# Channel strain between two embedded stressors

At each **Predict** prompt, write down an answer before reading on.

## Problem

A Si channel of length $L$ = 100 nm lies between two rectangular SiGe stressors. Each stressor has depth $h$ = 20 nm and length $W$ = 60 nm. Take $x$ along the channel, $z$ vertical and $y$ along the device width, with the origin at the channel midpoint, at half the stressor depth. With

$$a=\frac L2,\qquad b=\frac L2+W,\qquad c=\frac h2,$$

the stressors occupy $a<|x|<b$, $|z|<c$.

Use the following model.

- The body is infinite, isotropic and linearly elastic, with no free surface and no stress at infinity.
- The stressors extend without end along $y$, and the body is in plane strain: $\varepsilon_{yy}=0$.
- The stressors are bonded to their surroundings. If freed, each would expand by a linear strain $e$ in all three directions. This dilatational misfit has the assumed value $e$ = 0.01.
- Stressors and surroundings share one bulk modulus $B$ and one shear modulus $\mu$, taken as the Voigt (uniform-strain) averages of the cubic constants of Si. The compiled values (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa.

Tension is positive, and angles are in radians. All results belong to this model.

**(a)** Express the midpoint strain $\varepsilon_{xx}$ through the angles that the vertical faces of one stressor subtend at the midpoint.

**(b)** Evaluate the strain and the stress there.

**(c)** Find the form for shallow stressors, $h\ll L$, and bound its error.

**(d)** Compare lengthening the stressors, deepening them and shortening the channel. Find the depth that gives the greatest compression.

## Solution

### Step 1. Reduce equilibrium to one scalar equation

Let $\chi$ equal 1 inside the stressors and 0 outside. Let $\mathbf u$ be the displacement and $\varepsilon_{ij}=(\partial_iu_j+\partial_ju_i)/2$ the total strain. Hooke's law acts on the total strain minus the misfit strain $e\chi\delta_{ij}$:

$$\sigma_{ij}=\lambda\,\varepsilon_{kk}\,\delta_{ij}+2\mu\,\varepsilon_{ij}-3Be\chi\,\delta_{ij}.\tag{1}$$

Here $\lambda=B-2\mu/3$, and repeated indices are summed. Equilibrium, $\partial_j\sigma_{ij}=0$, becomes

$$(\lambda+\mu)\nabla(\nabla\cdot\mathbf u)+\mu\nabla^2\mathbf u=3Be\,\nabla\chi.$$

The gradient of $\chi$ is a delta function on the stressor faces, so this equation includes the continuity of traction across them.

> **Predict.** The right side is a gradient. What form of $\mathbf u$ makes the left side a gradient too?

Take $\mathbf u=\nabla\phi$ with $\phi=\phi(x,z)$, which also satisfies plane strain. The left side becomes $(\lambda+2\mu)\nabla\nabla^2\phi$, so equilibrium holds if

$$\nabla^2\phi=ke\chi,\qquad k=\frac{3B}{\lambda+2\mu}=\frac{1+\nu}{1-\nu},\tag{2}$$

where $\nu=\lambda/[2(\lambda+\mu)]$ is Poisson's ratio.

The Green's function of the two-dimensional Laplacian is $(\ln r)/2\pi$. Up to a constant, therefore,

$$\phi(x,z)=\frac{ke}{2\pi}\iint_{\text{stressors}}\ln r\;dx'\,dz',\qquad r^2=(x-x')^2+(z-z')^2.$$

The resulting displacement is continuous and its strain vanishes at infinity. By the uniqueness theorem of linear elasticity, this is the required strain field.

### Step 2. Find the effect of one area element

> **Predict.** A small expanding element lies on the $x$ axis. Does it stretch or compress the midpoint along $x$? What if it lies directly above the midpoint?

The midpoint is outside the stressors, so we may differentiate under the integral. With $\varepsilon_{xx}=\partial_x^2\phi$,

$$\varepsilon_{xx}(0,0)=\frac{ke}{2\pi}\iint_{\text{stressors}}\frac{z'^2-x'^2}{(x'^2+z'^2)^2}\;dx'\,dz'.\tag{3}$$

For $e>0$, elements with $|x'|>|z'|$ compress the midpoint along $x$, and elements with $|z'|>|x'|$ stretch it. In our geometry $c<a$, so every element compresses it.

### Step 3. Turn the integral into angles

The integrand is even in $x'$, so the two stressors contribute equally. It is also a derivative:

$$\frac{z'^2-x'^2}{(x'^2+z'^2)^2}=\frac{\partial}{\partial x'}\,\frac{x'}{x'^2+z'^2}.$$

Integrating from $x'=a$ to $x'=b$ and doubling gives

$$\varepsilon_{xx}=\frac{ke}{\pi}\int_{-c}^{c}\left[\frac{b}{b^2+z'^2}-\frac{a}{a^2+z'^2}\right]dz'.$$

> **Predict.** What is the geometric meaning of $a\,dz'/(a^2+z'^2)$?

A point on the near face is seen from the origin at the angle $\theta=\arctan(z'/a)$, and $d\theta=a\,dz'/(a^2+z'^2)$. Each term thus integrates to the full angle subtended by one face, near or far:

$$A_n=2\arctan\frac{h}{L},\qquad A_f=2\arctan\frac{h}{L+2W}.$$

The answer to (a) is

$$\boxed{\varepsilon_{xx}=-\frac{1+\nu}{1-\nu}\,\frac{e}{\pi}\,(A_n-A_f)}\tag{4}$$

The near face subtends the larger angle, so a positive misfit compresses the channel. The angles depend on ratios of lengths, so scaling $L$, $W$ and $h$ by a common factor leaves the midpoint strain unchanged.

### Step 4. Put in the numbers

The Voigt averages are

- $B=(C_{11}+2C_{12})/3$ = 97.84 GPa,
- $\mu=(C_{11}-C_{12}+3C_{44})/5$ = 68.05 GPa.

They give $\nu=(3B-2\mu)/[2(3B+\mu)]$ = 0.2177 and $k$ = 1.557.

The faces stand at $a$ = 50 nm and $b$ = 110 nm, and their half-height is $c$ = 10 nm. Hence

- $A_n=2\arctan(c/a)$ = 0.3948 rad,
- $A_f=2\arctan(c/b)$ = 0.1813 rad.

Equation (4) gives

$\varepsilon_{xx}$ = −(1.557 × 0.01 × 0.2135)/π = **−0.106 %**.

> **Predict.** Which modulus converts this strain into the stress $\sigma_{xx}$? Look at equation (2) in the channel before choosing.

In the channel $\chi=0$, so $\varepsilon_{kk}=\nabla^2\phi=0$ and the volume is unchanged. With $\varepsilon_{yy}=0$, this requires $\varepsilon_{zz}=-\varepsilon_{xx}$ = 0.106 %. Equation (1) reduces to $\sigma_{ij}=2\mu\varepsilon_{ij}$, so the modulus is $2\mu$:

$\sigma_{xx}=2\mu\varepsilon_{xx}$ = **−144 MPa**.

The other normal stresses are $\sigma_{zz}$ = 144 MPa and $\sigma_{yy}=0$. Mirror symmetry makes $\sigma_{xz}$ vanish at the midpoint. This completes (b): compression along the channel comes with an equal vertical tension.

### Step 5. Take the shallow limit

> **Predict.** If each arctangent is replaced by its argument, is the compression overestimated or underestimated?

Put $t_n=h/L$ and $t_f=h/(L+2W)$. Then

$$A_n-A_f=2\int_{t_f}^{t_n}\frac{dt}{1+t^2}.$$

For $h\ll L$, replacing the integrand by 1 gives

$$\varepsilon_{xx}^{\text{sh}}=-\frac{ke}{\pi}\,\frac{4hW}{L(L+2W)}.\tag{5}$$

The integrand lies between $1/(1+t_n^2)$ and 1, so

$$1<\frac{\varepsilon_{xx}^{\text{sh}}}{\varepsilon_{xx}}<1+\frac{h^2}{L^2}.$$

The shallow form therefore overestimates the compression, by less than 4.0 % for our dimensions. Equation (5) gives −0.108 %, an excess of 2.2 %, which answers (c).

### Step 6. Change the geometry

> **Predict.** Which gives more compression here: doubling the stressor depth, or making the stressors infinitely long?

Each row below follows from equation (4), with one dimension changed and the origin kept at half the stressor depth.

| Geometry | $A_n$ (rad) | $A_f$ (rad) | $\varepsilon_{xx}$ (%) | Ratio to original |
|---|---|---|---|---|
| Original | 0.395 | 0.181 | −0.106 | 1 |
| $W$ doubled | 0.395 | 0.118 | −0.137 | 1.30 |
| $W\to\infty$ | 0.395 | 0 | −0.196 | 1.85 |
| $h$ doubled | 0.761 | 0.360 | −0.199 | 1.88 |
| $L$ halved | 0.761 | 0.234 | −0.261 | 2.47 |

Lengthening a stressor reduces $A_f$ and leaves $A_n$ fixed, so the magnitude of the strain saturates at $keA_n/\pi$. For these dimensions, doubling the depth gives slightly more compression than that limit. Halving the channel length gives the most of the four changes.

> **Predict.** Does the compression keep growing with depth? Recall the sign change in Step 2.

Differentiating at fixed $L$ and $W$ gives

$$\frac{d(A_n-A_f)}{dh}=\frac{a}{a^2+c^2}-\frac{b}{b^2+c^2}=\frac{(b-a)(ab-c^2)}{(a^2+c^2)(b^2+c^2)}.$$

The derivative changes from positive to negative at $c^2=ab$. The compression is therefore greatest at

$h_*=\sqrt{L(L+2W)}$ = **148 nm**,

where $\varepsilon_{xx}$ = −0.381 %. Beyond this depth, the added material makes a net tensile contribution along $x$. As $h\to\infty$, both angles approach $\pi$ and the midpoint strain tends to zero. The 20 nm stressors of the problem deliver 28 % of the greatest compression available at this channel length, stressor length and misfit.

Compared with doubling the stressor length, halving the channel gives more compression for shallow stressors but less for deep ones. The figure shows $-\varepsilon_{xx}$ from equation (4) against depth, at $e$ = 0.01, for these two changes and for the original $L$ = 100 nm and $W$ = 60 nm. Each curve passes through a maximum, which moves from 148 nm to 184 nm when $W$ is doubled and to 92 nm when $L$ is halved.

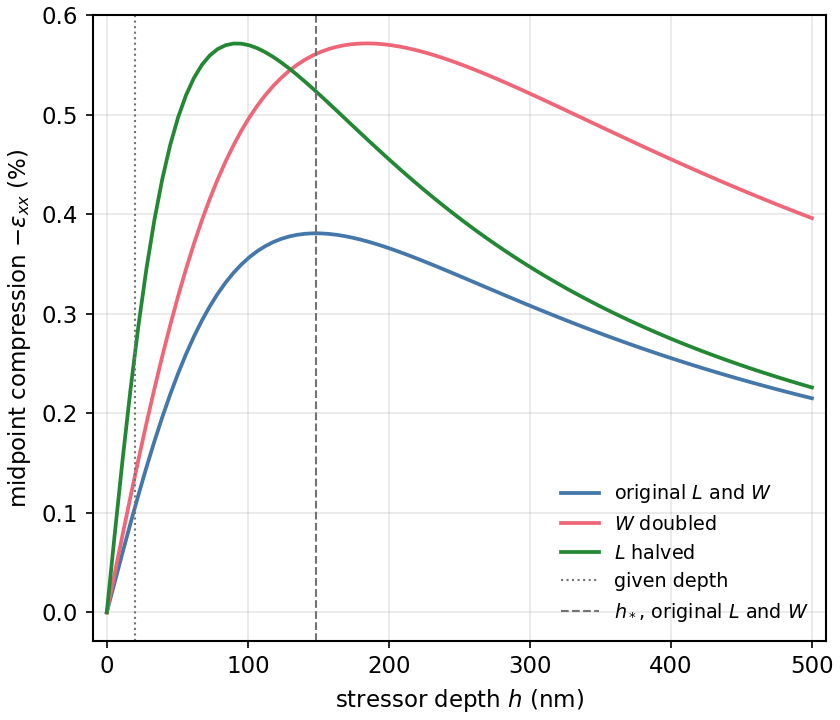

